# Hypervirial recurrences for Dirac–Coulomb radial moments

## 1. Model and result

One electron of mass $m$ is bound to a point charge $Ze$ held fixed at the origin, where $e$ is the elementary charge. We use $\hbar=c=1$, so that mass, energy and inverse length share one unit. With the fine-structure constant $\alpha$ and the coupling $\mu=Z\alpha$, the potential energy is $-\mu/r$ and the Bohr radius is $a_0=1/(m\alpha)$. We take $0<\mu<1$. The energy $E$ includes the rest energy, and bound states have $|E|<m$.

The stationary Dirac equation $H\psi=E\psi$ has the Hamiltonian and the separated solution

$$H=\begin{pmatrix} m-\mu/r & -i\boldsymbol\sigma\cdot\nabla\\ -i\boldsymbol\sigma\cdot\nabla & -m-\mu/r\end{pmatrix},\qquad \psi=\frac1r\begin{pmatrix}G(r)\,\Omega_\kappa\\ iF(r)\,\Omega_{-\kappa}\end{pmatrix}.$$

Here $\boldsymbol\sigma$ is the vector of Pauli matrices. The normalised spin–angle functions obey $(\boldsymbol\sigma\cdot\mathbf L+1)\Omega_\kappa=-\kappa\Omega_\kappa$, with $\mathbf L$ the orbital angular momentum, and their phases are fixed by $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_\kappa=-\Omega_{-\kappa}$. If the upper component has orbital quantum number $l$, then $\kappa=-(l+1)$ for total angular momentum $l+\tfrac12$ and $\kappa=l$ for $l-\tfrac12$. Thus $s_{1/2}$ states have $\kappa=-1$ and $p_{1/2}$ states have $\kappa=+1$.

With $\boldsymbol\sigma\cdot\nabla=\boldsymbol\sigma\cdot\hat{\mathbf r}\,(\partial_r-\boldsymbol\sigma\cdot\mathbf L/r)$, the real radial functions satisfy

$$\begin{aligned}G'&=-\frac{\kappa}{r}G+\Big(E+m+\frac{\mu}{r}\Big)F,\\ F'&=\frac{\kappa}{r}F-\Big(E-m+\frac{\mu}{r}\Big)G,\end{aligned}\tag{1}$$

where a prime means $d/dr$. We abbreviate

$$\varepsilon=\frac Em,\qquad \eta=\sqrt{1-\varepsilon^2},\qquad \lambda=m\eta,\qquad \gamma=\sqrt{\kappa^2-\mu^2}.$$

Near the origin the $1/r$ terms of (1) allow the powers $r^{\pm\gamma}$. At large $r$ the constant terms allow the exponentials $e^{\pm\lambda r}$. We define a bound state as a solution that starts as $r^\gamma$ and decays as $e^{-\lambda r}$ times a power of $r$.

Three families of radial moments are built from such a state:

$$\begin{aligned}A_p&=\int_0^\infty r^p\,(G^2+F^2)\,dr,\\ B_p&=\int_0^\infty r^p\,(G^2-F^2)\,dr,\\ C_p&=\int_0^\infty r^p\,GF\,dr.\end{aligned}$$

The sum $G^2+F^2$ is the radial probability density. We normalise it by $A_0=1$, so that $A_p=\langle r^p\rangle$. The moment $B_p$ counts the lower component with a minus sign, and $C_p$ measures the overlap of the two radial functions. Because the density starts as $r^{2\gamma}$, the three integrals converge together for real $p$ with

$$p>-2\gamma-1.\tag{2}$$

In this range the moments obey the three **hypervirial recurrences**

$$2\kappa B_p-(p+1)A_p=4m\,C_{p+1},\tag{R1}$$

$$2\kappa A_p-(p+1)B_p=4\mu\,C_p+4E\,C_{p+1},\tag{R2}$$

$$\mu B_p-(p+1)C_p=mA_{p+1}-EB_{p+1}.\tag{R3}$$

Two of their consequences are

$$C_1=\frac{2\kappa E/m-1}{4m},\qquad \langle r\rangle_{1s}=\frac{(2\gamma+1)\,a_0}{2Z}.\tag{3}$$

Each of the two routes below proves (R1)–(R3) and (3), and each also gives $\langle r^{-1}\rangle$.

## 2. First route: integrating the equations for the densities

### Three local identities

Multiply the first line of (1) by $2G$ and the second by $2F$:

$$\begin{aligned}(G^2)'&=-\frac{2\kappa}{r}G^2+2\Big(E+m+\frac\mu r\Big)GF,\\ (F^2)'&=\frac{2\kappa}{r}F^2-2\Big(E-m+\frac\mu r\Big)GF.\end{aligned}$$

In the sum of these lines the energy and the potential cancel. In their difference the mass cancels. A third identity comes from the product rule $(GF)'=G'F+GF'$, in which the terms with $\kappa$ cancel:

$$\begin{aligned}(G^2+F^2)'&=-\frac{2\kappa}{r}(G^2-F^2)+4m\,GF,\\ (G^2-F^2)'&=-\frac{2\kappa}{r}(G^2+F^2)+4\Big(E+\frac\mu r\Big)GF,\\ (GF)'&=m(G^2+F^2)-\Big(E+\frac\mu r\Big)(G^2-F^2).\end{aligned}\tag{4}$$

The derivative of each density is therefore a linear combination of the same three densities, with coefficients that are constants or multiples of $1/r$.

### From densities to moments

Let $X$ be any of the three densities. Integration by parts gives

$$\int_0^\infty r^{p+1}X'\,dr=\Big[r^{p+1}X\Big]_0^\infty-(p+1)\int_0^\infty r^pX\,dr.$$

At infinity the bracket vanishes through the exponential decay. At the origin it is of order $r^{p+1+2\gamma}$, which tends to zero under condition (2). Multiplying each line of (4) by $r^{p+1}$ and integrating thus yields

$$\begin{aligned}-(p+1)A_p&=-2\kappa B_p+4mC_{p+1},\\ -(p+1)B_p&=-2\kappa A_p+4EC_{p+1}+4\mu C_p,\\ -(p+1)C_p&=mA_{p+1}-EB_{p+1}-\mu B_p.\end{aligned}$$

After rearrangement these are (R1), (R2) and (R3).

### The lowest moments

Since $\gamma>0$, both $p=-1$ and $p=0$ satisfy (2). Take (R1) and (R3) at $p=-1$, then (R1) and (R2) at $p=0$, and use $A_0=1$:

$$\begin{aligned}2\kappa B_{-1}&=4mC_0, & \mu B_{-1}&=m-EB_0,\\ 2\kappa B_0-1&=4mC_1, & 2\kappa-B_0&=4\mu C_0+4EC_1.\end{aligned}$$

These are four linear equations for $B_{-1}$, $B_0$, $C_0$ and $C_1$. The upper two give $4\mu C_0=2\kappa(1-\varepsilon B_0)$, and the lower left one gives $4EC_1=\varepsilon(2\kappa B_0-1)$. When both are put into the lower right equation, the terms $2\kappa\varepsilon B_0$ cancel and leave $2\kappa-B_0=2\kappa-\varepsilon$. Back-substitution then gives

$$B_0=\varepsilon,\qquad B_{-1}=\frac{m\eta^2}{\mu},\qquad C_0=\frac{\kappa\eta^2}{2\mu},\qquad C_1=\frac{2\kappa\varepsilon-1}{4m}.\tag{5}$$

The last of these is the first formula of (3). The first shows that the probability in the lower component is $\int_0^\infty F^2dr=(A_0-B_0)/2=(1-\varepsilon)/2$.

### Climbing to higher powers

Subtracting $\varepsilon$ times (R1) from (R2) removes $C_{p+1}$. We pair the result with (R3), written for $p-1$ in place of $p$:

$$\begin{aligned}\big[2\kappa+(p+1)\varepsilon\big]A_p-\big[p+1+2\kappa\varepsilon\big]B_p&=4\mu C_p,\\ A_p-\varepsilon B_p&=Y_p,\end{aligned}$$

where $Y_p=(\mu B_{p-1}-pC_{p-1})/m$. The determinant of this pair is $(p+1)\eta^2$, which is positive for $p\ge1$. Its solution is

$$\begin{aligned}A_p&=\frac{(p+1+2\kappa\varepsilon)Y_p-4\mu\varepsilon C_p}{(p+1)\eta^2},\\ B_p&=\frac{\big[2\kappa+(p+1)\varepsilon\big]Y_p-4\mu C_p}{(p+1)\eta^2}.\end{aligned}\tag{6}$$

Given the three moments of order $p-1$, (R1) supplies $C_p$, and (6) then supplies $A_p$ and $B_p$. Starting from (5), every moment of positive integer order follows from $E$, $\kappa$, $m$ and $\mu$.

For $p=1$ we have $mY_1=\mu\varepsilon-\kappa\eta^2/(2\mu)$ and $4mC_1=2\kappa\varepsilon-1$. The terms in $\mu\kappa\varepsilon^2$ cancel in the numerator of $A_1$, which leaves

$$\langle r\rangle=\frac{1}{2m}\left[\frac{3\mu\varepsilon}{\eta^2}-\frac{\kappa(1+\kappa\varepsilon)}{\mu}\right].\tag{7}$$

To evaluate (7) for a given level, this route takes Sommerfeld's formula for the bound states of a point charge as a known law:

$$\varepsilon=\frac{\nu}{N},\qquad \nu=n+\gamma,\qquad N=\sqrt{\nu^2+\mu^2}.\tag{8}$$

The radial quantum number is $n=0,1,2,\dots$ for $\kappa<0$ and $n=1,2,\dots$ for $\kappa>0$. The principal quantum number is $n+|\kappa|$.

The $1s$ state has $n=0$ and $\kappa=-1$, so $N=1$, $\varepsilon=\gamma$ and $\eta=\mu$. Equation (7) becomes $\langle r\rangle=(3\gamma+1-\gamma)/(2m\mu)$. Since $1/(m\mu)=a_0/Z$, this is the second formula of (3).

### The inverse radius

At $p=-1$ the coefficient of $A_{-1}$ in (R1) vanishes. Among the relations with $p\ge-1$, the moment $A_{-1}$ therefore appears in a single one, namely (R2) at $p=-1$:

$$\kappa A_{-1}-2\mu C_{-1}=2EC_0.$$

The moment $C_{-1}$ appears in no other relation of this set. These relations thus fix the combination on the left and leave its two terms undetermined.

The missing equation comes from varying the coupling. Let a dot denote $\partial/\partial\mu$ along a family of normalised bound states with fixed $n$ and $\kappa$. Differentiating (1) adds the source terms $(\dot E+1/r)F$ and $-(\dot E+1/r)G$ to the equations for $\dot G$ and $\dot F$. All other terms cancel in the combination

$$\big(G\dot F-F\dot G\big)'=-\Big(\dot E+\frac1r\Big)(G^2+F^2).$$

The bracket on the left is at most of order $r^{2\gamma}\ln r$ at the origin and decays exponentially at infinity. Integration over $r$ therefore gives the Hellmann–Feynman relation $A_{-1}=-\dot E$.

In (8) we have $\dot\nu=\dot\gamma=-\mu/\gamma$. Hence $\dot\varepsilon=(\mu^2\dot\nu-\mu\nu)/N^3=-\mu(\mu^2+\nu\gamma)/(\gamma N^3)$. With $\mu^2+\nu\gamma=\kappa^2+n\gamma$ and $m\mu=Z/a_0$, the result is

$$\langle r^{-1}\rangle=\frac{Z}{a_0}\,\frac{\kappa^2+n\gamma}{\gamma N^3}.\tag{9}$$

## 3. Second route: eigenfunctions and a generating function

This route starts again from (1) and uses no result of Section 2. It solves the radial equations, writes the moments as integrals of polynomials, and evaluates all those integrals in one closed expression.

### Solving the radial equations

Introduce the dimensionless radius $x=2\lambda r$ and the parameters

$$N=\frac\mu\eta,\qquad \nu=\varepsilon N,\qquad n=\nu-\gamma,\qquad b=2\gamma.$$

At this stage $n$ is a real number. The definitions imply $N^2-\nu^2=\mu^2$, and therefore

$$(N-\kappa)(N+\kappa)=\nu^2-\gamma^2=n(n+b).\tag{10}$$

With a normalisation constant $K$, write

$$G=K\sqrt{1+\varepsilon}\,(u+v),\qquad F=K\sqrt{1-\varepsilon}\,(u-v).\tag{11}$$

Insert this into (1) and use $\mu\sqrt{(1\mp\varepsilon)/(1\pm\varepsilon)}=N\mp\nu$. With a subscript $x$ for $d/dx$,

$$\begin{aligned}x(u+v)_x&=-\kappa(u+v)+\big(\tfrac x2+N-\nu\big)(u-v),\\ x(u-v)_x&=\kappa(u-v)+\big(\tfrac x2-N-\nu\big)(u+v).\end{aligned}$$

Take half the difference and half the sum of these lines. Then set $v=x^\gamma e^{-x/2}P(x)$ and $u=x^\gamma e^{-x/2}Q(x)$, with $P$ and $Q$ finite at the origin:

$$\begin{aligned}xP_x&=nP+(N-\kappa)Q,\\ xQ_x&=(x-n-b)Q-(N+\kappa)P.\end{aligned}\tag{12}$$

Multiply the second line by $N-\kappa$, eliminate $(N-\kappa)Q$ with the first, and use (10). The result is Kummer's equation,

$$xP_{xx}+(b+1-x)P_x+nP=0.$$

Its solution that is finite at the origin grows as $e^x$ times a power unless $n$ is a non-negative integer. Such growth would overcome the factor $e^{-x/2}$. The choice $P=0$ is excluded as well, because (12) then gives $Q\propto x^{-n-b}e^x$. A bound state thus has $n=0,1,2,\dots$, and the definitions of $N$ and $\nu$ turn into the spectrum (8).

For integer $n$, the function $P$ is a multiple of the generalised Laguerre polynomial $L_n^{(b)}(x)$, written $L_n$ below. The identity $x\,dL_n/dx=nL_n-(n+b)L_{n-1}$ and the first line of (12) give

$$P=(N-\kappa)L_n,\qquad Q=-(n+b)L_{n-1},\tag{13}$$

with the convention $L_{-1}=0$.

This step requires $N\ne\kappa$, which by (10) holds except for $n=0$ with $\kappa>0$. In that case $P$ is a nonzero constant, and the second line of (12) gives $Q=-2\kappa P\,x^{-b}e^x\int_0^x y^{b-1}e^{-y}dy$. This grows as $e^x$ times a power, so there is no bound state with $n=0$ and $\kappa>0$.

### Moments as Laguerre integrals

Define the integrals

$$I_{jk}(p)=\int_0^\infty x^{b+p}e^{-x}L_jL_k\,dx.$$

They are symmetric in $j$ and $k$, and they vanish if an index is $-1$. Let $U_p$, $V_p$ and $W_p$ be the integrals over $x$ of $x^pu^2$, $x^pv^2$ and $x^puv$. By (13),

$$\begin{aligned}U_p&=(n+b)^2I_{n-1,n-1}(p),\\ V_p&=(N-\kappa)^2I_{nn}(p),\\ W_p&=-(n+b)(N-\kappa)I_{n,n-1}(p).\end{aligned}$$

Put $S_p=U_p+V_p$ and $D_p=U_p-V_p$, and collect the scale factors in $\rho_p=K^2(2\lambda)^{-p-1}$. Forming the three densities from (11) gives

$$\begin{aligned}A_p&=2\rho_p(S_p+2\varepsilon W_p),\\ B_p&=2\rho_p(\varepsilon S_p+2W_p),\\ C_p&=\rho_p\,\eta D_p.\end{aligned}\tag{14}$$

### One function that contains all the integrals

The Laguerre polynomials are the Taylor coefficients of their generating function:

$$\sum_{j\ge0}L_js^j=(1-s)^{-b-1}\exp\Big(-\frac{xs}{1-s}\Big),\qquad |s|<1.$$

Multiply two such series, with variables $s$ and $t$, by $x^{b+p}e^{-x}$ and integrate over $x$. The three exponents add up to $-x(1-st)/[(1-s)(1-t)]$, so the integral is Euler's integral for the gamma function of $z=b+p+1$. For $z>0$, which is condition (2), it converges uniformly for small complex $s$ and $t$. The Taylor coefficients may then be taken under the integral sign, and

$$\Phi_p(s,t)=\sum_{j,k\ge0}I_{jk}(p)\,s^jt^k=\Gamma(z)\,\frac{(1-s)^p(1-t)^p}{(1-st)^z}.\tag{15}$$

From this closed form and $\Gamma(z+1)=z\Gamma(z)$ we read off

$$\frac{\Phi_{p+1}}{\Phi_p}=\frac{z(1-s)(1-t)}{1-st},\qquad \frac{\partial_s\Phi_p}{\Phi_p}=-\frac{p}{1-s}+\frac{zt}{1-st}.$$

The derivative with respect to $t$ follows by exchanging $s$ and $t$. These ratios imply three identities:

$$\begin{aligned}\Phi_{p+1}&=\big[b+1-p-(1-s)\partial_s-(1-t)\partial_t\big]\Phi_p,\\ \Phi_{p+1}&=\big[z-(b+1)(s+t)+s(1-s)\partial_s+t(1-t)\partial_t\big]\Phi_p,\\ 0&=\big[p-(b+1)s+s(1-s)\partial_s+(1-t)\partial_t\big]\Phi_p.\end{aligned}\tag{16}$$

To verify them, divide the right sides by $\Phi_p$ and insert the derivatives. The first two become

$$z\Big[1-\frac{s+t-2st}{1-st}\Big]\quad\text{and}\quad z\Big[1-s-t+\frac{st(2-s-t)}{1-st}\Big],$$

and both equal $z(1-s)(1-t)/(1-st)$. The third becomes $-zs+zs\,[t(1-s)+1-t]/(1-st)$, which is zero.

Now compare the coefficients of $s^{n-1}t^{n-1}$ in the first line of (16), of $s^nt^n$ in the second and of $s^nt^{n-1}$ in the third. With $2n+b=2\nu$, and with the argument $p$ understood on the right,

$$\begin{aligned}I_{n-1,n-1}(p+1)&=(2\nu-p-1)I_{n-1,n-1}-2nI_{n,n-1},\\ I_{nn}(p+1)&=(2\nu+p+1)I_{nn}-2(n+b)I_{n,n-1},\\ (p+1)I_{n,n-1}(p)&=(n+b)I_{n-1,n-1}-nI_{nn}.\end{aligned}$$

For $n=0$ the first and third lines read $0=0$, so all three hold for every bound state.

### Assembling the recurrences

Multiply the three lines by $(n+b)^2$, $(N-\kappa)^2$ and $-(n+b)(N-\kappa)$ respectively, and use (10):

$$\begin{aligned}U_{p+1}&=(2\nu-p-1)U_p+2(N+\kappa)W_p,\\ V_{p+1}&=(2\nu+p+1)V_p+2(N-\kappa)W_p,\\ (p+1)W_p&=(N+\kappa)V_p-(N-\kappa)U_p.\end{aligned}$$

In terms of the sum and the difference these are

$$\begin{aligned}S_{p+1}&=2\nu S_p-(p+1)D_p+4NW_p,\\ D_{p+1}&=2\nu D_p-(p+1)S_p+4\kappa W_p,\\ (p+1)W_p&=\kappa S_p-ND_p.\end{aligned}\tag{17}$$

We now insert (14) into the combinations that occur in the recurrences. Since $\rho_{p+1}=\rho_p/(2m\eta)$, we have $4mC_{p+1}=2\rho_pD_{p+1}$. For (R1), the third line of (17) removes $(p+1)W_p$, and the second line identifies what remains:

$$\begin{aligned}2\kappa B_p-(p+1)A_p&=2\rho_p\big[2\nu D_p-(p+1)S_p+4\kappa W_p\big]\\&=2\rho_pD_{p+1}=4mC_{p+1}.\end{aligned}$$

For (R2), the same two lines and $N-\varepsilon\nu=\mu\eta$ give

$$\begin{aligned}2\kappa A_p-(p+1)B_p&=2\rho_p\big[2ND_p-\varepsilon(p+1)S_p+4\kappa\varepsilon W_p\big]\\&=2\rho_p\big[2\mu\eta D_p+\varepsilon D_{p+1}\big]\\&=4\mu C_p+4EC_{p+1}.\end{aligned}$$

For (R3), the terms in $W_{p+1}$ cancel on forming $A_{p+1}-\varepsilon B_{p+1}$. The first line of (17), with $\eta\nu=\mu\varepsilon$ and $\eta N=\mu$, then gives

$$\begin{aligned}mA_{p+1}-EB_{p+1}&=\rho_p\eta S_{p+1}\\&=2\rho_p\mu(\varepsilon S_p+2W_p)-(p+1)\rho_p\eta D_p\\&=\mu B_p-(p+1)C_p.\end{aligned}$$

This proves the three recurrences in the range (2).

### The particular moments

At $p=0$, the function (15) reduces to $\Gamma(b+1)(1-st)^{-b-1}$. Its binomial series gives $I_{jk}(0)=h_j\delta_{jk}$, with $h_j=\Gamma(b+j+1)/j!$ and $h_{-1}=0$. Using $(n+b)h_{n-1}=nh_n$ and (10), we find

$$W_0=0,\qquad S_0=2N(N-\kappa)h_n.$$

The normalisation $A_0=2\rho_0S_0=1$ then fixes $K^2=\lambda/S_0$.

With $W_0=0$, the third line of (17) gives $D_0=\kappa S_0/N$, and the second gives $D_1=(2\kappa\varepsilon-1)S_0$. Therefore $4mC_1=2\rho_0D_1=2\kappa\varepsilon-1$, which is the first formula of (3).

For the $1s$ state, $Q=0$ and $P$ is constant, so the density is proportional to $x^be^{-x}$. The mean of $x$ is $\Gamma(b+2)/\Gamma(b+1)=2\gamma+1$. Division by $2\lambda=2m\mu=2Z/a_0$ gives the second formula of (3).

At $p=-1$, the function (15) is $\Gamma(b)(1-st)^{-b}/[(1-s)(1-t)]$. Expanding its three factors gives, for $j\ge k$,

$$I_{jk}(-1)=\sum_{i=0}^{k}\frac{\Gamma(b+i)}{i!}=\frac{h_k}{b}.$$

The sum telescopes because its terms equal $(h_i-h_{i-1})/b$. It follows that $S_{-1}=S_0/b$ and $W_{-1}=-nS_0/(2Nb)$. With $\rho_{-1}=K^2$ and $\lambda=m\mu/N$, equation (14) yields

$$\langle r^{-1}\rangle=\frac{\lambda}{\gamma}\Big(1-\frac{\varepsilon n}{N}\Big)=m\mu\,\frac{N^2-n\nu}{\gamma N^3}.$$

Since $N^2-n\nu=\mu^2+\nu\gamma=\kappa^2+n\gamma$, this is (9), obtained here without a derivative with respect to $\mu$.

## 4. The $2p_{1/2}$ state of Ag$^{46+}$

We describe the one-electron silver ion by the model of Section 1, with a fixed point nucleus of charge number $Z$ = 47. The $2p_{1/2}$ state has $\kappa=1$ and $n=1$. Then $N^2=(1+\gamma)^2+\mu^2=2(1+\gamma)$ and $\varepsilon=N/2$, and (9) reduces to

$$\langle r^{-1}\rangle_{2p_{1/2}}=\frac{Z}{a_0}\,\frac{1}{2\gamma\sqrt{2(1+\gamma)}}.\tag{18}$$

The parameters are $\mu$ = 0.34298, $\gamma$ = 0.93934 and $N$ = 1.9694. To restore ordinary units, replace the length $1/m$ by $\hbar/(mc)$ and the energy $m$ by $mc^2$. Equation (18) then gives $\langle r^{-1}\rangle$ = 0.24005 pm$^{-1}$.

The nonrelativistic limit is $\mu\to0$ at fixed $Z/a_0$. In it $\gamma\to1$, and (18) tends to $Z/(4a_0)$ = 0.22204 pm$^{-1}$. The Dirac value is larger by the factor $2/(\gamma N)$ = 1.0811.

How does this factor depend on the nuclear charge and on the state? The plot shows (9) divided by its nonrelativistic limit as a function of $Z$ at fixed $n$ and $\kappa$, which gives $1/\gamma$ for $1s_{1/2}$, $2/(\gamma N)$ for both $2s_{1/2}$ and $2p_{1/2}$, and $2/\gamma$ for $2p_{3/2}$. The curves with $|\kappa|=1$ rise steeply because their $\gamma$ tends to zero as $\mu\to1$, whereas the $2p_{3/2}$ curve, with $\gamma=\sqrt{4-\mu^2}$, stays much lower and reaches only 1.015 for silver.

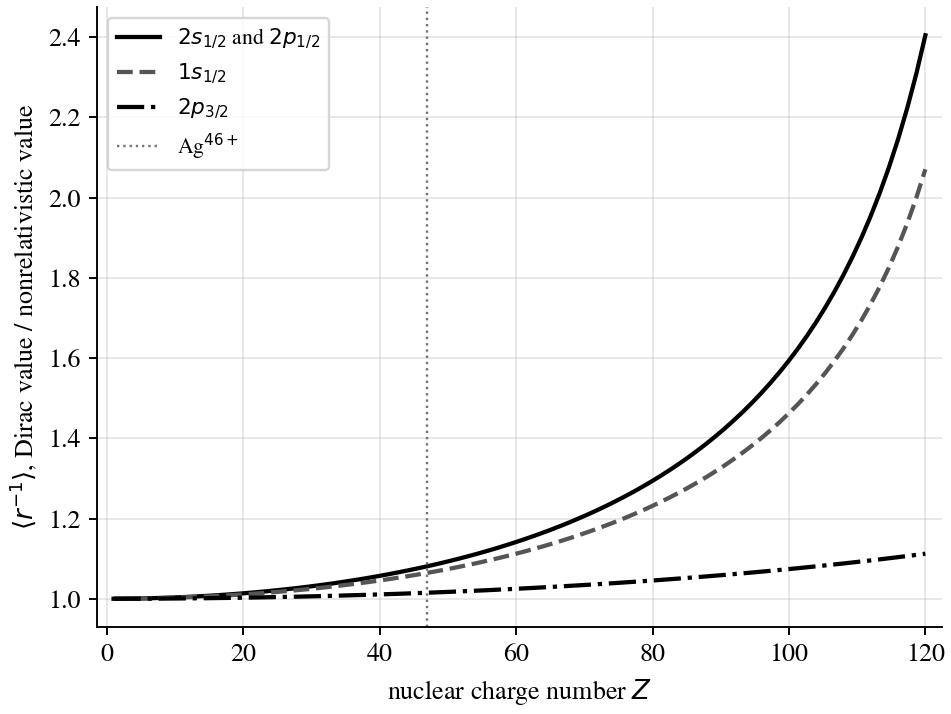

The mean potential energy is $-\mu\hbar c\,\langle r^{-1}\rangle$ = −16.25 keV, and the binding energy is $(1-\varepsilon)mc^2$ = 7.808 keV. The lower component carries the probability $(1-\varepsilon)/2$ = 0.00764.

For this state the polynomials (13) are $P=(N-1)(2\gamma+1-x)$ and $Q=-(2\gamma+1)$. The table sets the closed forms (5), (7) and (9) beside a numerical integration of the eigenfunction (11).

| Moment | Closed form | Numerical integration |
|---|---|---|
| $B_0$ | 0.98472 | 0.98472 |
| $mC_1$ (with $\hbar=c=1$) | 0.24236 | 0.24236 |
| $\langle r\rangle$ in pm | 5.3332 | 5.3332 |
| $\langle r^{-1}\rangle$ in pm$^{-1}$ | 0.24005 | 0.24005 |

Equations (8) and (9) contain $\kappa$ through $\kappa^2$. The $2s_{1/2}$ state, with $\kappa=-1$ and $n=1$, therefore has the same energy and the same $\langle r^{-1}\rangle$ in this model. Equation (7) has a term linear in $\kappa$, which makes the mean radius of $2s_{1/2}$ larger than that of $2p_{1/2}$ by $a_0/Z$ = 1.126 pm. For the ground state of the same ion, (3) gives $\langle r\rangle_{1s}$ = 1.621 pm.

For $|\kappa|=1$, condition (2) requires $p$ to exceed −2.879. In the $2p_{1/2}$ state of the model, $\langle r^{-2}\rangle$ is thus finite and $\langle r^{-3}\rangle$ diverges.

## 5. What each route assumes

**Shared premises.** Both routes use the one-electron Dirac equation for a fixed point charge with $0<\mu<1$. Both select the solution that starts as $r^\gamma$ and decays at infinity. Both use the sign conventions of (1); reversing the sign in the definition of $F$ would reverse every $C_p$ and leave $A_p$ and $B_p$ unchanged. The recurrences are homogeneous in the moments, so they hold for any normalisation, whereas the values (3), (5), (7) and (9) use $A_0=1$.

**The first route** assumes that the integrals converge and that the endpoint terms $r^{p+1}X$ vanish. This is where it meets condition (2). It needs neither the form of the eigenfunctions nor the value of $E$ to obtain (R1)–(R3), (5) and (7).

It takes the spectrum (8) as an outside input at two points. The formula for $\langle r\rangle_{1s}$ uses the ground-state energy. The formula for $\langle r^{-1}\rangle$ uses the energy as a function of $\mu$, and it also assumes that the state is differentiable in $\mu$, with derivatives that have the endpoint behaviour used in Section 2 to obtain the Hellmann–Feynman relation.

The steps leading to (4) do not differentiate the potential. They therefore hold for a general central potential energy $\mathcal V(r)$, with $\mu/r$ replaced by $-\mathcal V$. Provided that the integrals converge and the endpoint terms vanish, (R1) is then unchanged, while in (R2) and (R3)

$$\mu C_p\to-\int_0^\infty r^{p+1}\mathcal V\,GF\,dr,\qquad \mu B_p\to-\int_0^\infty r^{p+1}\mathcal V\,(G^2-F^2)\,dr.$$

The Coulomb form enters by making $r\mathcal V$ constant, which turns these two integrals into moments of order $p$.

**The second route** uses the Coulomb form from its first step, since that form reduces (1) to Kummer's equation. It takes as known the growth of Kummer's function, the derivative identity and generating function of the Laguerre polynomials, and Euler's gamma integral. It meets condition (2) as the convergence condition $z>0$ of that integral.

It discards no endpoint term, and it works at a single value of $\mu$. It derives the spectrum (8) and the normalisation constant. Through (14) and (15) it also determines each moment in the range (2) individually, including $A_{-1}$ and $C_{-1}$, which the recurrences with $p\ge-1$ leave tied together in one equation.